Notes: spin relaxation from thermal currents in a thick metal

Conventions and premises. The spin sits at the origin. The z axis points from the spin into the metal, which fills z > d, has a flat surface and extends without limit sideways. I write ρ² = x² + y² and r² = ρ² + z². SI units throughout.

The metal is nonmagnetic, with relative permeability 1 and a scalar conductivity σ. The region outside it carries no current and also has relative permeability 1. Four conditions are used:
– d ≫ ℓ, the mean free path, so that Ohm's law j = σE holds locally;
– d ≪ δ, the skin depth √(2/(μ₀σω)), so that a source field enters the metal unscreened;
– ωε₀ ≪ σ and d far below the vacuum wavelength, so that the fields are quasistatic;
– kT ≫ ħω, so that the noise is classical.

Noise spectra are two-sided, S(ω) = ∫ dt exp(iωt) ⟨B(t)B(0)⟩, with t running from −∞ to ∞. A one-sided spectrum would be twice as large. The spin Hamiltonian is H = (ħγ/2) σ⃗·B with γ = gμ_B/ħ, where σ⃗ holds the Pauli matrices and σ without an arrow is the conductivity.

PROBLEM 1. From field noise to T1

A static field B₀ along a unit vector n splits the spin levels by E_Z = ħω₀, with ω₀ = γB₀. Weak noise acts along the two directions 1 and 2 perpendicular to n, with no correlation between them. Find 1/T1.

Solution. The perturbation is (ħγ/2)(σ₁B₁ + σ₂B₂). Its matrix element between the two spin states is (ħγ/2)(B₁ ± iB₂). To first order the transition amplitude after a time t is

c(t) = −(iγ/2) ∫₀ᵗ dt′ (B₁ ± iB₂) exp(±iω₀t′).

I average |c|² over the noise and take t long compared with the correlation time, but short enough that |c|² ≪ 1. The double time integral then becomes t times the spectrum at ω₀:

Γ = (γ²/4)[S₁₁(ω₀) + S₂₂(ω₀)].

Classical noise has S(−ω) = S(ω), so the upward and downward rates are equal. The population difference decays at the sum of the two rates:

1/T1 = Γ↑ + Γ↓ = (γ²/2)[S₁₁(ω₀) + S₂₂(ω₀)].

I check the prefactor with white noise, ⟨Bᵢ(t)Bᵢ(t′)⟩ = Sᵢᵢ δ(t − t′). Expanding the random rotation to second order gives

dρ̂/dt = −(γ²/8) Σᵢ Sᵢᵢ [σᵢ, [σᵢ, ρ̂]]

for the density matrix ρ̂ in the rotation-free case. Since [σ₁, [σ₁, σ₃]] = 4σ₃, and the same holds for σ₂, the σ₃ part decays at (γ²/2)(S₁₁ + S₂₂). This is the same rate.

PROBLEM 2. From dissipated power to field noise

Put a point magnetic dipole m cos ωt at the position of the spin, along a fixed direction a. It drives currents in the metal, which dissipate the mean power P. Express the thermal noise S_aa of the field component along a through P.

Solution. I realise the dipole as a small loop of area A made of resistanceless wire, carrying the current I cos ωt, so m = IA. The metal dissipates P, and the loop therefore has the resistance

R = 2P/I².

Nyquist's theorem gives the open-circuit voltage noise of the same loop in equilibrium, S_V = 2kTR in the classical limit. That voltage is the rate of change of the flux AB_a, so S_V = ω²A²S_aa. Equating the two,

S_aa = 2kTR/(ω²A²) = 4kTP/(ω²m²).

The area and the current have dropped out. What remains is to find P for a dipole normal to the surface and for one parallel to it.

PROBLEM 3. Noise normal to the surface

Find S_zz.

Solution. For a dipole along z the vector potential circles the axis, with amplitude

A_φ = (μ₀m/4π) ρ/r³.

The field E = −∂A/∂t has the amplitude ωA_φ. It has no divergence and no component through the surface, so no charge builds up and it is the full electric field in the metal. The mean power is

P = (σ/2)(ωμ₀m/4π)² ∫ dz ∫ 2πρ dρ ρ²/r⁶,

with z from d to ∞ and ρ from 0 to ∞. The radial integral is

∫₀^∞ ρ³ dρ/(ρ² + z²)³ = 1/(4z²),

so each plane contributes π/(2z²), and the sum over planes is π/(2d). Hence

P = σω²μ₀²m²/(64πd),

and Problem 2 gives

S_zz = μ₀²kTσ/(16πd).

The frequency has cancelled: this noise is white within the premises.

I can get the same result without a dipole. By the Biot–Savart law, B_z at the origin comes from the azimuthal current. I cut the metal into coaxial rings of cross-section dρ dz. A ring has the resistance 2πρ/(σ dρ dz), and its thermal current has the spectrum 2kT σ dρ dz/(2πρ). A current I in the ring makes the field μ₀Iρ²/(2r³) at the origin. For d ≪ δ I leave out the inductive coupling between rings, so their noise powers add:

S_zz = ∫∫ [μ₀²ρ⁴/(4r⁶)] [2kTσ/(2πρ)] dρ dz = (μ₀²kTσ/4π) · 1/(4d).

This again equals μ₀²kTσ/(16πd), and it confirms the factor 4 in Problem 2.

PROBLEM 4. Noise parallel to the surface

Find S_xx.

Solution. Now the dipole points along x. The free-space vector potential has a z component at the surface, and −∂A/∂t alone would drive current out of the metal. Surface charge cancels that normal component. I need a field in the metal with three properties: its curl is −∂B/∂t with B the dipole field, its divergence is zero, and its normal component vanishes at z = d.

I try the amplitude

E = (ωμ₀m/4π)(∂w/∂y, −∂w/∂x, 0), with w = x/[r(r + z)].

The divergence and the normal component vanish by construction. For the curl I use two properties of w:

∂w/∂z = −x/r³ and ∇²w = 0.

The curl of the bracket is (∂²w/∂x∂z, ∂²w/∂y∂z, −∂²w/∂x² − ∂²w/∂y²). By the two properties this is

(3x²/r⁵ − 1/r³, 3xy/r⁵, 3xz/r⁵),

which is the field of a dipole along x, in units of μ₀m/4π. The solution is unique: the difference of two solutions that decay at infinity is the gradient of a harmonic function with zero normal derivative at the surface, and that gradient is zero.

For the power I write w = g(ρ) cos φ, with

g = ρ/[r(r + z)] = (1 − z/r)/ρ.

The integral of |∇w|² over a plane, with the gradient taken in the plane, is

π ∫₀^∞ ρ dρ [g′² + g²/ρ²].

Because g vanishes at ρ = 0 and at infinity, the cross term 2gg′ integrates to zero and I may add it. This completes the square:

∫ ρ dρ (g′ + g/ρ)² = ∫ (dρ/ρ) [d(ρg)/dρ]².

With ρg = 1 − z/r the derivative is zρ/r³, so the integral is

z² ∫₀^∞ ρ dρ/(ρ² + z²)³ = 1/(4z²).

Each plane thus contributes π/(4z²), half of the value π/(2z²) for the normal dipole. The factor one half carries through the sum over planes:

S_xx = S_yy = S_zz/2 = μ₀²kTσ/(32πd).

PROBLEM 5. The relaxation rate for any field direction

Let B₀ make the angle θ with the surface normal. Find 1/T1.

Solution. The metal looks the same after any rotation about z and after reflection in any plane containing z. The noise tensor is therefore diagonal in x, y, z, with the entries S_zz·(1/2, 1/2, 1). It is real, so the antisymmetric cross-spectrum of directions 1 and 2 vanishes. A symmetric cross-spectrum, where the axes 1 and 2 are tilted, does not enter |B₁ ± iB₂|². The formula of Problem 1 then holds for every θ.

The sum over the two transverse directions is the trace minus the part along n:

S₁₁ + S₂₂ = S_zz [2 − (1/2) sin²θ − cos²θ] = S_zz [1 + (1/2) sin²θ].

Inserting S_zz gives

1/T1 = [γ²μ₀²kTσ/(32πd)] [1 + (1/2) sin²θ].

The two limiting directions are:

B₀ normal to the surface: 1/T1 = γ²μ₀²kTσ/(32πd).
B₀ in the plane: 1/T1 = (3/2) · γ²μ₀²kTσ/(32πd).

The in-plane field gives the faster relaxation because the strong normal noise is then transverse to the spin axis. With a normal field, that component lies along the spin axis and causes no spin flips.

PROBLEM 6. How thick is thick?

Replace the half-space by a slab of thickness t, still without limit sideways. By what factor does the rate change?

Solution. In Problems 3 and 4 the electric field has no z component anywhere in the metal. It therefore also meets the boundary condition at a second surface z = d + t, and the fields stay the same. What changes is the sum over planes:

∫ dz/z² from d to d + t = (1/d) · t/(d + t).

Both noise components, and with them the rate for every θ, are multiplied by t/(d + t). A slab with t = d gives half the limit. Nine tenths of the limit requires t = 9d.

The same integral shows where the noise comes from. In the unscreened field, planes farther than a distance Z from the spin contribute the fraction d/Z. With Z = δ this fraction is d/δ, which goes to zero in the limit d ≪ δ used above.

PROBLEM 7. A silicon spin near a cobalt micromagnet

An electron spin in silicon sits 200 nm from a thick cobalt micromagnet. The temperature is 1 K and the total static field at the spin is 0.1 T. I treat the magnet as a nonmagnetic conductor, which leaves out its permeability and its magnetisation noise. For this model I assume a conductivity of 2 × 10⁷ S/m, a mean free path of 20 nm and a spin g factor of 2. Check the conditions and find T1 for both field directions.

Solution. First the conditions.

Mean free path: ℓ/d = 0.100, so the local Ohm's law applies within the model.

Skin depth: the spin frequency is ω₀/2π = 2.80 GHz, and δ = √(2/(μ₀σω₀)) = 2.13 μm. This gives d/δ = 0.0940.

Temperature: the Zeeman energy is E_Z = 11.6 μeV and the thermal energy is kT = 86.2 μeV, a ratio E_Z/kT = 0.134.

The last condition I can turn into a correction. The quantum fluctuation–dissipation theorem gives emission and absorption spectra of the loop voltage

2ħωR/[1 − exp(−ħω/kT)] and 2ħωR/[exp(ħω/kT) − 1].

The sum Γ↑ + Γ↓ contains their mean, ħωR coth(ħω/2kT), where the classical calculation has 2kTR. The classical rate is therefore multiplied by

q = X coth X, with X = E_Z/(2kT).

Here q exceeds 1 by 0.15 percent, and I keep the classical formula.

Next the noise at the spin:

S_zz = μ₀²kTσ/(16πd) = 4.34 × 10⁻²³ T² s,
S_xx = S_yy = 2.17 × 10⁻²³ T² s.

With γ = 1.76 × 10¹¹ rad/(s T), the rates follow from Problem 5:

B₀ normal to the surface: 1/T1 = 0.671 s⁻¹, T1 = 1.49 s.
B₀ in the plane: 1/T1 = 1.01 s⁻¹, T1 = 0.994 s.

These are the contributions of thermal currents in the model conductor. Any independent relaxation channel adds its own rate, so within the model they are upper limits on T1.

Finally the thickness. By Problem 6 a magnet of thickness 1.80 μm would give nine tenths of these rates, and one of thickness 200 nm would give half. For an in-plane field the latter means T1 = 1.99 s.

An in-plane field relaxes the spin faster than a normal field at every magnet thickness t, by the same factor 3/2 throughout. The plot shows both rates against t, with d = 200 nm, T = 1 K, σ = 2 × 10⁷ S/m and g = 2 held fixed. They rise steeply while the magnet is thin and then approach their thick-magnet limits slowly, with a tenth still missing at t = 9d.

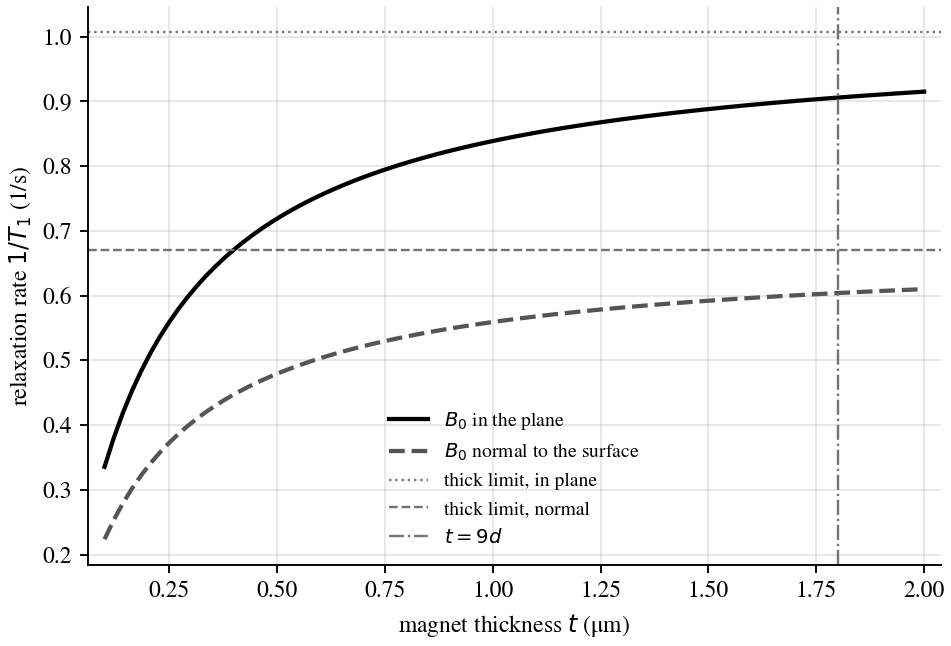

